\section*{Stacking correlation in a randomly mixed zincblende--wurtzite wire: limits and scaling}

\subsection*{1. Model and dimensional analysis}

Bilayers stack along the wire axis in lateral positions $X_j\in\{0,1,2\}$ (A, B, C), with $X_{j}-X_{j-1}=s_j=\pm1$ modulo 3. Bilayer $j$ is hexagonal if its two neighbours coincide laterally, so $s_{j+1}=-s_j$. It is cubic if $s_{j+1}=s_j$.

Premises: each bilayer is hexagonal with independent probability $p$, cubic with probability $q=1-p$; both signs of the first step are equally likely. With $\omega=e^{2\pi i/3}$, define
\begin{equation}
C(n)=\left\langle \omega^{X_{j+n}-X_j}\right\rangle .
\end{equation}

The dimensional inputs are the separation $z$ and the bilayer height $b$, both lengths. Hence
\begin{equation}
C=F(z/b,\,p),\qquad \xi=b\,f(p),
\end{equation}
where $\xi$ is the decay length of the slowest component. Growth conditions enter this model through $p$ and $b$.

\subsection*{2. Eigenvalues and amplitudes}

Let $G_n(s)$ be the average of $\omega^{s_1+\dots+s_n}$ restricted to $s_n=s$. Adding one step gives $G_{n+1}=MG_n$, with
\begin{equation}
M=\begin{pmatrix}\omega(1-p)&\omega p\\ \omega^* p&\omega^*(1-p)\end{pmatrix},\qquad G_0=\begin{pmatrix}1/2\\1/2\end{pmatrix}.
\end{equation}
The trace is $-(1-p)$ and the determinant is $(1-p)^2-p^2=1-2p$. Therefore
\begin{equation}
\lambda^2+(1-p)\lambda+1-2p=0,\qquad
\lambda_\pm=\frac{-(1-p)\pm D}{2},\quad D=\sqrt{p^2+6p-3}.
\end{equation}
The conditions $C(0)=1$ and $C(1)=\mathrm{Re}\,\omega=-1/2$ fix the amplitudes for $D\neq0$:
\begin{equation}
C(n)=A_+\lambda_+^n+A_-\lambda_-^n,\qquad A_\pm=\frac{D\mp p}{2D}.
\end{equation}
Since $D^2=(p+3)^2-12$, the character changes at
\begin{equation}
p_c=2\sqrt3-3 .
\end{equation}
Numerically $p_c=$ 0.464. Below $p_c$ the eigenvalues are a conjugate pair of modulus $\sqrt{1-2p}$; above it they are real.

\subsection*{3. Small $p$: nearly zincblende}

Write $\lambda_\pm=re^{\pm i\phi}$. Then
\begin{equation}
r=\sqrt{1-2p},\qquad \cos\phi=-\frac{1-p}{2\sqrt{1-2p}},
\end{equation}
\begin{equation}
C(n)=r^n\left[\cos n\phi-\frac{p}{\sqrt{3-6p-p^2}}\sin n\phi\right].
\end{equation}
Expansion gives
\begin{equation}
\ln r=-p-p^2+\dots,\qquad \frac{\xi}{b}=\frac1p-1+O(p),\qquad
\phi=\frac{2\pi}{3}+\frac{p^2}{2\sqrt3}+\dots
\end{equation}
Decay starts at first order; the shift of the three-bilayer period starts at second. For $p\to0$ at fixed $y=np$, the accumulated phase shift $\sim np^2$ vanishes, leaving $C\to e^{-y}\cos(2\pi n/3)$.

\subsection*{4. Small $q$: nearly wurtzite}

Here $D=\sqrt{4-8q+q^2}=2-2q-\tfrac34q^2+\dots$, so
\begin{equation}
\lambda_+=1-\tfrac32q-\tfrac38q^2+\dots,\qquad
\lambda_-=-1+\tfrac12q+\tfrac38q^2+\dots
\end{equation}
Taking logarithms,
\begin{equation}
\ln\lambda_+=-\tfrac32q(1+q)+\dots,\qquad \ln|\lambda_-|=-\tfrac12q(1+q)+\dots
\end{equation}
The two decay lengths are
\begin{equation}
\frac{\xi_-}{b}=\frac2q-2+O(q),\qquad \frac{\xi_+}{b}=\frac{2}{3q}-\frac23+O(q).
\end{equation}
The alternating component $\lambda_-$ is the slow one, so $\xi=\xi_-$. The amplitudes have no first-order correction: $A_+=\tfrac14-\tfrac{3}{32}q^2+\dots$ and $A_-=1-A_+$.

For $q\to0$ at fixed $x=nq$, two variables collapse into one, apart from the parity of $n$:
\begin{equation}
C(n)\to\tfrac14e^{-3x/2}+\tfrac34(-1)^ne^{-x/2}.
\end{equation}
The first correction replaces $x$ by $nq(1+q)$.

Check by counting one cubic bilayer, which splits the $n$ steps into two alternating runs:
\begin{itemize}
\item Odd $n$: one run is even and sums to 0, the other sums to $\pm1$. The phase average stays $-1/2$, so the linear term in $x$ vanishes.
\item Even $n$: half the fault positions give two even runs and phase 1. The other half give two odd runs, total $\pm2$ and phase average $-1/2$. The mean is $1/4$, so $C=1-\tfrac34x+\dots$
\end{itemize}
Both slopes agree with the scaling form.

\subsection*{5. Crossovers in $p$}

\textbf{Shortest order.} For $p<p_c$ the modulus $\sqrt{1-2p}$ falls with $p$. For $p>p_c$ the larger modulus is $|\lambda_-|=(1-p+D)/2$, with slope $[-1+(p+3)/D]/2>0$ because $D<p+3$. The minimum of $\xi$ therefore lies at $p_c$:
\begin{equation}
\frac{\xi_{\min}}{b}=-\frac{1}{\ln(2-\sqrt3)} .
\end{equation}
This equals 0.759. The leading asymptotes $1/p$ and $2/q$ cross at $p=1/3$, at height 3. With their first corrections they cross at $p=\sqrt2-1$, at height $\sqrt2$.

The decay length falls from both ends to a kinked minimum at $p_c$, where it lies well below both leading asymptotes. The plot shows $\xi/b$ on a logarithmic scale against $p$, the only parameter it depends on, together with $1/p$ and $2/q$. The full result approaches $1/p$ towards pure zincblende and $2/q$ towards pure wurtzite.

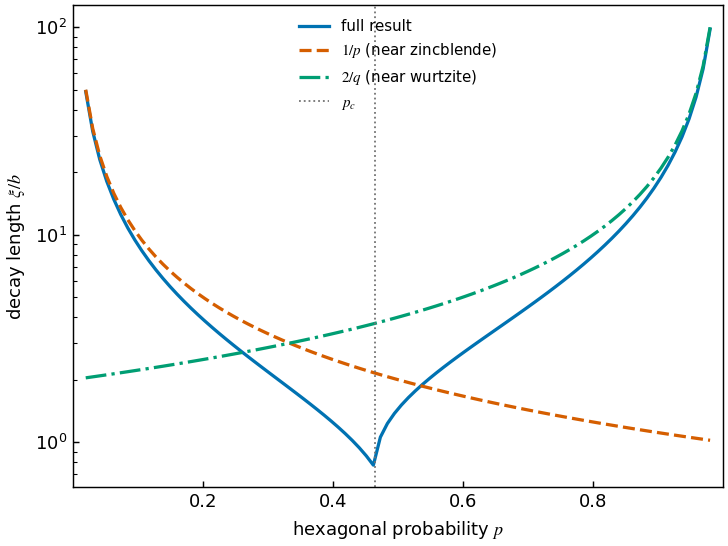

\textbf{Merging eigenvalues.} With $\varepsilon=p-p_c$, $D^2=4\sqrt3\,\varepsilon+\varepsilon^2$, so
\begin{equation}
\lambda_\pm=-(2-\sqrt3)\pm3^{1/4}\sqrt{\varepsilon}+O(\varepsilon).
\end{equation}
At $\varepsilon=0$ the double root and the values $C(0)$, $C(1)$ give
\begin{equation}
C(n)=\left(1+\tfrac{\sqrt3}{2}n\right)(\sqrt3-2)^n .
\end{equation}
For small $|\varepsilon|$, the splitting shows once $n$ times the relative splitting reaches order one:
\begin{equation}
n_\varepsilon\sim\frac{2-\sqrt3}{3^{1/4}\sqrt{|\varepsilon|}} .
\end{equation}

\textbf{Random signs.} At $p=1/2$, $\lambda_+=0$ and $C(n)=(-1/2)^n$. With $\delta=p-1/2$,
\begin{equation}
\lambda_+=4\delta+\dots,\qquad \lambda_-=-\tfrac12-3\delta+\dots
\end{equation}
Thus $\lambda_+$ changes sign at $p=1/2$, above the real--complex crossover.

\subsection*{6. Crossovers in length}

Near wurtzite, the ratio of the $\lambda_+$ to the $\lambda_-$ contribution has magnitude $e^{-x}/3$. The crossover to a single exponential is at $x\sim1$, or $z\sim b/q$, the mean distance between cubic bilayers.

A wire of length $L$ adds the ratio $L/b$. To find the $q$ at which $\xi=L$, put $\lambda_-=-m$ in the characteristic equation and solve for $q$:
\begin{equation}
q=\frac{1-m^2}{2-m},\qquad m=e^{-b/\xi}\quad(p\ge p_c).
\end{equation}
For $\xi=L\gg b$ this becomes $q_L\simeq2b/L$. Below $q_L$ the decay length exceeds the wire length.

\subsection*{7. Numbers for a nearly wurtzite wire}

Take a model wire of the InP kind with $p=$ 0.97, an assumed bilayer height $b=$ 0.34 nm and an assumed length $L=$ 1000 nm. All lengths below are results of this model.

\begin{center}
\begin{tabular}{lccc}
$p$ & larger $|\lambda|$ & $\xi/b$ & $\xi$ (nm)\\ \hline
0.030 & 0.970 & 32.3 & 11.0\\
0.464 ($p_c$) & 0.268 & 0.759 & 0.258\\
$1/2$ & $1/2$ & 1.44 & 0.491\\
0.97 & 0.985 & 64.7 & 22.0
\end{tabular}
\end{center}

\begin{itemize}
\item Slow length: the leading form $2b/q$ gives 22.7 nm; the corrected form $b(2/q-2)$ gives 22.0 nm.
\item Fast length: $\xi_+=$ 7.33 nm.
\item Mean distance between cubic bilayers: $b/q=$ 11.3 nm.
\item Correlation at $n=$ 32: the full sum gives 0.5139, the scaling form 0.5233, and the form with $x=nq(1+q)$ 0.5142.
\item Wire length: $L/\xi=$ 45.5. Reaching $\xi=L$ requires a cubic fraction of 0.0680\%, against 3\% here.
\end{itemize}

To leading order $\xi\propto1/q$: halving the cubic fraction doubles the stacking correlation length. At equal small fault fractions, the wurtzite-like wire keeps its order twice as far as the zincblende-like wire, since $2/q$ replaces $1/p$.